# Appendix: How the norm loss of upwind momentum streaming responds to field, mesh, degree, flux and time step

## Model and question

Consider electrons of one band in a spatially uniform crystal, without scattering or interband transitions. In a field $\mathcal E$ the wave number along the field obeys $\hbar\,\dot k=-q\mathcal E$, so the occupation $f(k,t)$ on a line parallel to the field satisfies

$$\partial_t f+a\,\partial_k f=0,\qquad a=-\frac{q\mathcal E}{\hbar}.$$

The band energy does not enter $a$: the streaming speed is constant across the whole Brillouin zone. If the line runs along a reciprocal lattice vector, $f$ is periodic with the length $K$ of the shortest such vector. For the face-centred cubic lattice of the diamond structure and a field along [100], $K=4\pi/a_L$, where $a_L$ is the cubic edge.

The numbers below belong to a silicon-like model with an assumed edge $a_L$ of 0.54 nm. The reference case has a field strength of 0.01 V/nm, $N=$ 32 equal cells of width $h=K/N$, piecewise constant functions, upwind flux and continuous time. One transit of the zone takes $T=K/|a|$, here 1.53 ps.

The differential equation shifts $f$ without changing its shape, so it conserves $\|f\|^2=\int_0^K f^2\,dk$. Any change of this norm is therefore numerical. The question is how that change responds when one condition of the reference case is altered.

## The energy identity

Let $f_h$ be a real polynomial of degree at most $p$ in each cell. At a face, $f^-$ and $f^+$ are the limits from smaller and larger $k$, with $[f]=f^+-f^-$ and $\{f\}=(f^-+f^+)/2$. For every test polynomial $v$ of degree at most $p$ in cell $I_j$, the scheme requires

$$\int_{I_j}\partial_t f_h\,v\,dk=a\int_{I_j}f_h\,\partial_k v\,dk-\hat F_{j+1/2}\,v^-_{j+1/2}+\hat F_{j-1/2}\,v^+_{j-1/2},$$

$$\hat F=a\{f_h\}-\frac{\theta|a|}{2}[f_h].$$

The value $\theta=1$ gives the upwind flux for either sign of $a$: $\hat F=af^-$ for $a>0$ and $\hat F=af^+$ for $a<0$.

Set $v=f_h$ and sum over the cells. The volume terms integrate to $\tfrac a2\left[(f^-)^2-(f^+)^2\right]=-a\{f\}[f]$ at each face, and the flux terms give $\hat F[f]$. Periodicity pairs the two ends of the zone as one face. Hence

$$\frac12\frac{d}{dt}\|f_h\|^2=\sum_{\text{faces}}\left(\hat F-a\{f_h\}\right)[f_h],$$

$$\boxed{\frac{d}{dt}\|f_h\|^2=-\theta|a|\sum_{\text{faces}}[f_h]^2.}$$

With $\theta=1$ the norm cannot grow, whatever the degree $p$ and the cell widths. The premises are constant $a$, periodicity, exact integrals and continuous time.

## The reference loss

Choosing $v=1$ shows that the zone integral of $f_h$ is conserved. Write $f_h=\bar f+g$, where $\bar f$ is the zone average. The constant $\bar f$ has no jumps and is orthogonal to $g$, so the identity also holds for $g$ alone.

Take for $g$ the longest wave in the zone. For $p=0$ and $N\ge3$ its cell values are $g_j=C\cos(2\pi j/N+\chi)$. The scheme on equal cells turns such a cosine into another of the same period, so only $C$ and $\chi$ change with time. Since

$$g_{j+1}-g_j=-2C\sin\frac{\pi}{N}\,\sin\!\left(\frac{2\pi(j+1/2)}{N}+\chi\right),$$

the sum of squared jumps is $4\sin^2(\pi/N)\sum_j g_j^2$. With $\|g\|^2=h\sum_j g_j^2$ the identity becomes

$$\frac{d}{dt}\|g\|^2=-\Gamma\|g\|^2,\qquad \Gamma=\frac{4\theta|a|}{h}\sin^2\frac{\pi}{N}.$$

Define the loss per transit as $\Lambda=-\ln\left(\|g(T)\|^2/\|g(0)\|^2\right)$. Positive $\Lambda$ means decay, negative $\Lambda$ growth. Because $|a|T/h=N$,

$$\Lambda=4\theta N\sin^2\frac{\pi}{N}.$$

The reference case has $\Gamma=$ 0.803 ps$^{-1}$ and $\Lambda=$ 1.23. After one transit a fraction 0.292 of $\|g\|^2$ remains.

## Change 1: the field is doubled or reversed

**Reasoning.** The identity contains the field through $|a|$. For the same $f_h$, a doubled field doubles the rate of loss. It also halves the transit time, so the loss per transit should stay the same. Reversal exchanges the upwind and downwind sides, but the squared jumps do not notice the exchange. The instantaneous rate is unchanged, even for an asymmetric $f_h$.

**Calculation.** Doubling $\mathcal E$ raises $\Gamma$ to 1.61 ps$^{-1}$ and shortens the transit to 0.766 ps. Their product is again $\Lambda=$ 1.23. Over the fixed time of one reference transit, however, the exponent is 2.46, twice the reference value. Whether a stronger field "damps more" thus depends on whether time or distance in $k$ is held fixed.

## Change 2: the number of cells is doubled

**Reasoning.** For piecewise constants, halving $h$ roughly halves each jump of a smooth wave. The squares fall to a quarter while the number of faces doubles. The loss should fall to about one half.

**Calculation.** The ratio follows from the double-angle formula:

$$\frac{\Lambda(2N)}{\Lambda(N)}=\frac{2\sin^2(\pi/2N)}{\sin^2(\pi/N)}=\frac{1}{2\cos^2(\pi/2N)}.$$

It lies slightly above one half, at 0.5012. The loss becomes $\Lambda=$ 0.616.

## Change 3: the degree is raised from 0 to 1

**Reasoning.** The sign stays: the identity still forbids growth. Straight pieces that follow a smooth wave with an error of order $h^2$ leave jumps of at most that order. Their squares, summed over a number of faces proportional to $1/h$, give a loss of order $h^3$. It should therefore be much smaller than before, and, if the leading coefficient does not vanish, doubling $N$ should divide it by about eight instead of two.

**Calculation.** Take $a>0$; reflection of $k$ covers the other sign. Let $\xi\in[-1,1]$ be the scaled position in a cell, $\varphi=2\pi/N$, $z=e^{-i\varphi}$ and $\tau=at/h$. Insert the real part of $e^{ij\varphi}(u_0+u_1\xi)$ and test with $1$ and $\xi$:

$$\frac{du_0}{d\tau}=-(1-z)(u_0+u_1),$$

$$\frac{du_1}{d\tau}=6u_0-3(1+z)(u_0+u_1).$$

Solutions proportional to $e^{\lambda\tau}$ require

$$\lambda^2+(4+2z)\lambda+6(1-z)=0.$$

The root that tends to zero with $\varphi$ represents the streaming wave:

$$\lambda=-2-z+\sqrt{z^2+10z-2}=-i\varphi-\frac{\varphi^4}{72}+O(\varphi^5).$$

The term $-i\varphi$ is the correct translation, and the real part is the damping. Let $g$ start in the eigenvector of this root. For $N\ge3$ its squared norm then varies as $e^{2\tau\,\mathrm{Re}\,\lambda}$, and $\tau=N$ after one transit:

$$\Lambda_1=-2N\,\mathrm{Re}\,\lambda\simeq\frac{N\varphi^4}{36}=\frac{4\pi^4}{9N^3}.$$

Comparison with the energy identity gives $h\sum[g]^2/\|g\|^2=-2\,\mathrm{Re}\,\lambda\simeq\varphi^4/36$. The root-mean-square jump is thus $\varphi^2/6$ times the root-mean-square wave, of the order $h^2$ used in the reasoning, and its coefficient does not vanish.

With the full root, $\Lambda_1=$ 0.00132, smaller than the reference loss by a factor of 935. Doubling $N$ at degree 1 gives 1.65 × 10⁻⁴, a further reduction by a factor of 7.97.

The plot below shows the loss per transit of the longest wave against the number of cells for both degrees, with upwind flux and continuous time. The curve for degree 1 lies below that for degree 0 throughout and falls more steeply, so the advantage of the higher degree grows as the mesh is refined.

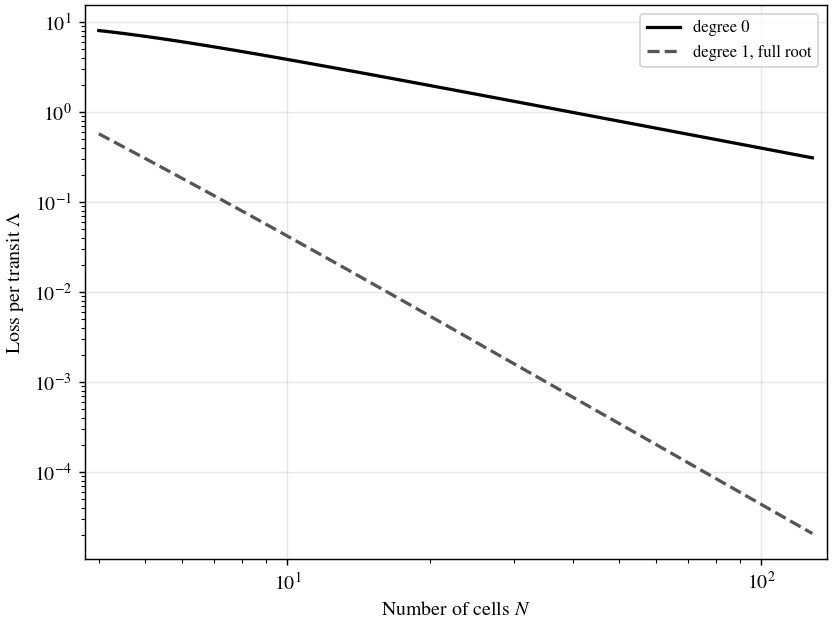

## Change 4: the flux is altered

**Reasoning.** Return to degree 0. The weight $\theta$ multiplies the whole right-hand side of the identity. A flux whose dissipative speed is set to twice $|a|$ has $\theta=2$ and should double the loss. The central flux, $\theta=0$, should conserve the norm. The downwind flux, $\theta=-1$, should turn the loss into an equal growth exponent.

**Calculation.** For the cosine wave $\Lambda$ is proportional to $\theta$. The three values are 2.46 for $\theta=2$, zero for $\theta=0$ and −1.23 for $\theta=-1$. In the last case $\|g\|^2$ is multiplied by 3.42 in one transit.

## Change 5: time advances in forward Euler steps

**Reasoning.** Write the semi-discrete scheme as $\partial_t g=\mathcal Lg$. One Euler step of length $\Delta t$ gives

$$\|g+\Delta t\,\mathcal Lg\|^2=\|g\|^2+\Delta t\,\frac{d}{dt}\|g\|^2+\Delta t^2\|\mathcal Lg\|^2,$$

where the derivative is that of the semi-discrete scheme. The last term is never negative. It opposes the upwind loss and grows faster with $\Delta t$, so a longer step should first reduce the loss and then reverse its sign.

**Calculation.** For degree 0 and upwind flux, $\mathcal Lg$ in a cell is $|a|/h$ times the difference from the upwind neighbour, up to sign. Hence $\|\mathcal Lg\|^2=(a^2/h)\sum[g]^2$. With $\nu=|a|\Delta t/h$ the change in one step is

$$\Delta\|g\|^2=-|a|\Delta t\,(1-\nu)\sum_{\text{faces}}[g]^2.$$

The loss vanishes at $\nu=1$, and every $g$ with a jump grows for $\nu>1$. For the cosine wave each step multiplies $\|g\|^2$ by $1-4\nu(1-\nu)\sin^2(\pi/N)$. If $N/\nu$ is an integer, one transit takes $N/\nu$ steps and

$$\Lambda_E=-\frac N\nu\ln\left[1-4\nu(1-\nu)\sin^2\frac\pi N\right].$$

At $\nu=1/2$ the result is 0.618, or 0.502 of the reference loss. At $\nu=4/3$ it is −0.406: the norm grows although the flux is upwind. This does not contradict the energy identity, whose premise of continuous time has been dropped.

## Summary of the responses

| Condition changed | Predicted effect on the loss per transit | Calculated $\Lambda$ |
|---|---|---|
| reference | none | 1.23 |
| field doubled | unchanged | 1.23 |
| cells doubled, degree 0 | about one half | 0.616 |
| degree 1 | much smaller, still a loss | 0.00132 |
| degree 1, cells doubled | about one eighth of the preceding row | 1.65 × 10⁻⁴ |
| dissipative speed doubled | doubled | 2.46 |
| downwind flux | sign reversed | −1.23 |
| Euler step, $\nu=1/2$ | reduced | 0.618 |
| Euler step, $\nu=4/3$ | sign reversed | −0.406 |